APPENDIX. Mode splitting by rotating resonance modulation

Result

Three resonators have the instantaneous angular frequencies ω₀ + D cos(ωₘt + βₖ), with βₖ = 2πk/3 and k = 0, 1, 2. Their in-phase mode is suppressed. For D and ωₘ much smaller than ω₀, the two counter-rotating modes are split by

δ = Ω − ωₘ, where Ω = √(ωₘ² + D²).

The limit is taken as ω₀ → ∞ at fixed D > 0 and ωₘ > 0.

Circuit and conventions

The model is a lossless superconducting circuit. Three parallel LC resonators, each with capacitance C, are connected in series to form a closed loop. The branch flux Φₖ is the time integral of the voltage across resonator k, counted in one sense around the loop. No external flux threads the loop, so Kirchhoff's voltage law gives

Φ₀ + Φ₁ + Φ₂ = 0.

This constraint suppresses the in-phase mode. The inverse inductances are modulated as

1/Lₖ = C[ω₀² + 2ω₀D cos(ωₘt + βₖ)].

The instantaneous frequency 1/√(LₖC) is then ω₀ + D cos(ωₘt + βₖ) to first order in D/ω₀. The same loop current I(t) passes through every resonator. With f = I/C and a prime for d/dt,

Φₖ″ + [ω₀² + 2ω₀D cos(ωₘt + βₖ)]Φₖ = f(t).   (1)

Complex amplitudes vary as exp(−iωt). A "+" mode has the pattern exp(iβₖ) and travels towards increasing k; a "−" mode has the pattern exp(−iβₖ) and travels towards decreasing k. The modulation itself travels towards decreasing k.

With modulation, each normal solution contains both patterns, at two different frequencies. The solution is named after its larger component, and δ is the difference between the frequencies of the two larger components.

First derivation: slow amplitudes of the rotating modes

Define cₖ by

Φₖ + iΦₖ′/ω₀ = cₖ exp(−iω₀t).

Differentiating and inserting (1) gives

i cₖ′ = D cos(ωₘt + βₖ)[cₖ + cₖ* exp(2iω₀t)] − (f/ω₀) exp(iω₀t).   (2)

The constraint on the fluxes also makes the sum of the cₖ vanish. Hence two amplitudes suffice:

cₖ = [c₊ exp(iβₖ) + c₋ exp(−iβₖ)]/√3,
c± = (1/√3) Σₖ exp(∓iβₖ) cₖ.

Projecting (2) onto c± removes f, because f is the same for all k and Σₖ exp(∓iβₖ) = 0. The terms with exp(2iω₀t) integrate to zero over any fixed time interval as ω₀ → ∞, so they are dropped.

The remaining terms require two sums. The coupling of a mode to itself is

(D/3) Σₖ cos(ωₘt + βₖ) = 0.

The coupling from "−" to "+" is

(D/3) Σₖ cos(ωₘt + βₖ) exp(−2iβₖ) = (D/2) exp(−iωₘt).

In the second sum, the half of the cosine with exp(−iβₖ) yields exp(−3iβₖ) = 1 for every k, while the other half sums to zero. The coupling from "+" to "−" is the complex conjugate. Therefore

i c₊′ = (D/2) exp(−iωₘt) c₋,
i c₋′ = (D/2) exp(iωₘt) c₊.

Set c₊ = b₊ exp(−iωₘt/2) and c₋ = b₋ exp(iωₘt/2). The coefficients become constant:

i b₊′ = −(ωₘ/2) b₊ + (D/2) b₋,
i b₋′ = (D/2) b₊ + (ωₘ/2) b₋.

For b± ∝ exp(−iλt), the determinant condition is λ² = (ωₘ² + D²)/4, so λ = ±Ω/2.

For λ = −Ω/2, the first equation gives b₋/b₊ = −(Ω − ωₘ)/D. Its square is (Ω − ωₘ)/(Ω + ωₘ), which is less than 1, so "+" is the larger component. Restoring the two phase factors gives its frequency:

ω₊ = ω₀ + ωₘ/2 − Ω/2 = ω₀ − (Ω − ωₘ)/2.

For λ = +Ω/2, b₊/b₋ = (Ω − ωₘ)/D, so "−" is the larger component. Its frequency is

ω₋ = ω₀ − ωₘ/2 + Ω/2 = ω₀ + (Ω − ωₘ)/2.

The difference is

δ = ω₋ − ω₊ = √(ωₘ² + D²) − ωₘ.

The mode that travels with the modulation is raised, and the mode that travels against it is lowered.

Second derivation: an oscillator in a rotating potential

This route keeps the real second-order equation (1). The constraint confines the three fluxes to a plane, with Cartesian coordinates x and y:

Φₖ = √(2/3) (x cos βₖ + y sin βₖ).

Multiply (1) by √(2/3) cos βₖ or √(2/3) sin βₖ and sum over k. The common term f drops out, since Σₖ cos βₖ = Σₖ sin βₖ = 0. The modulation requires the sums

(2/3) Σₖ cos(θ + βₖ) cos²βₖ = (cos θ)/2,
(2/3) Σₖ cos(θ + βₖ) cos βₖ sin βₖ = (sin θ)/2,
(2/3) Σₖ cos(θ + βₖ) sin²βₖ = −(cos θ)/2,

with θ = ωₘt. The equations of motion are

x″ + ω₀²x + ω₀D(x cos θ + y sin θ) = 0,
y″ + ω₀²y + ω₀D(x sin θ − y cos θ) = 0.

They describe a particle in an elliptic potential whose principal axes stand at the angle θ/2. The axes therefore turn at the rate r = ωₘ/2. In coordinates u and v fixed to these axes,

x + iy = (u + iv) exp(irt),

and the equations have constant coefficients:

u″ − 2r v′ + (ω₀² + ω₀D − r²)u = 0,
v″ + 2r u′ + (ω₀² − ω₀D − r²)v = 0.

Insert u = U cos(st) and v = V sin(st), with s > 0:

(ω₀² + ω₀D − r² − s²)U − 2rsV = 0,
(ω₀² − ω₀D − r² − s²)V − 2rsU = 0.

A nonzero solution requires

(ω₀² − r² − s²)² − ω₀²D² − 4r²s² = 0.

This is a quadratic equation in s². Its solutions are

s±² = ω₀² + r² ± √(4ω₀²r² + ω₀²D²) = ω₀² + ωₘ²/4 ± ω₀Ω.   (3)

Both are positive when ω₀² − ωₘ²/4 > ω₀D, which holds in the stated limit.

To return to the fixed axes, write

x + iy = [(U + V)/2] exp[i(s + r)t] + [(U − V)/2] exp[−i(s − r)t].

The first term turns towards increasing k and is the "+" component. The second is the "−" component. The first amplitude equation gives

V/U = (ω₀D − 2r² ∓ ω₀Ω)/(2rs±).

For s₊ this ratio is negative because Ω > D. The "−" component is then the larger one, and its frequency is s₊ − r. For s₋ the ratio is positive, because ω₀Ω > ω₀ωₘ > 2r² when ωₘ < 2ω₀. The "+" component is then the larger one, and its frequency is s₋ + r. The splitting is

δ = (s₊ − r) − (s₋ + r) = s₊ − s₋ − ωₘ.   (4)

From (3), s₊² − s₋² = 2ω₀Ω, and therefore

s₊ − s₋ = 2ω₀Ω/(s₊ + s₋).

As ω₀ → ∞, both s₊/ω₀ and s₋/ω₀ tend to 1. The right-hand side tends to Ω, and (4) becomes

δ = √(ωₘ² + D²) − ωₘ.

Numerical case

Take ω₀/2π = 6 GHz and ωₘ/2π = 50 MHz, with an assumed modulation amplitude D/2π = 60 MHz. Then Ω/2π = 78.1 MHz and the splitting is

δ/2π = 28.1 MHz.

In each normal solution of the slow-amplitude equations, the smaller component has 0.468 times the amplitude of the larger one. Equation (4), evaluated with the unexpanded roots (3), differs from the limiting value of δ/2π by 0.98 kHz. These values belong to the model circuit with the assumed D.

The splitting rises slowly at small D and then more steeply, and at any given D > 0 it is smaller for faster modulation. The curves give the limiting value of δ/2π against D/2π, with ωₘ/2π held fixed at 25, 50 and 100 MHz.

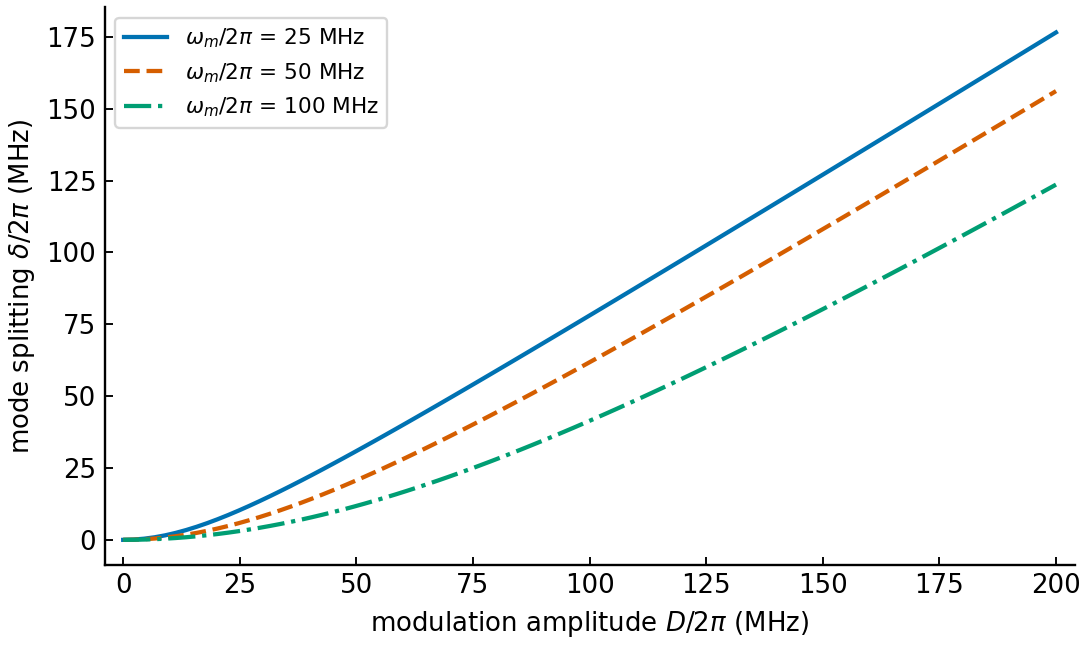

What each route assumes

Both routes assume linear, lossless resonators with equal capacitances, equal mean frequencies and equal modulation amplitudes. They also assume modulation phases 2πk/3 and a vanishing sum of the branch fluxes. Neither requires D to be small compared with ωₘ.

The first route assumes ω₀ → ∞ at fixed D and ωₘ when it drops the terms with exp(2iω₀t). After that step, its two amplitude equations are solved without further approximation.

The second route keeps those terms. For the stated sinusoidal modulation of the inverse inductances, (3) and (4) follow from (1) without approximation, provided that ωₘ < 2ω₀ and ω₀² − ωₘ²/4 > ω₀D. The limit ω₀ → ∞ enters at the last step, where s₊ + s₋ is replaced by 2ω₀.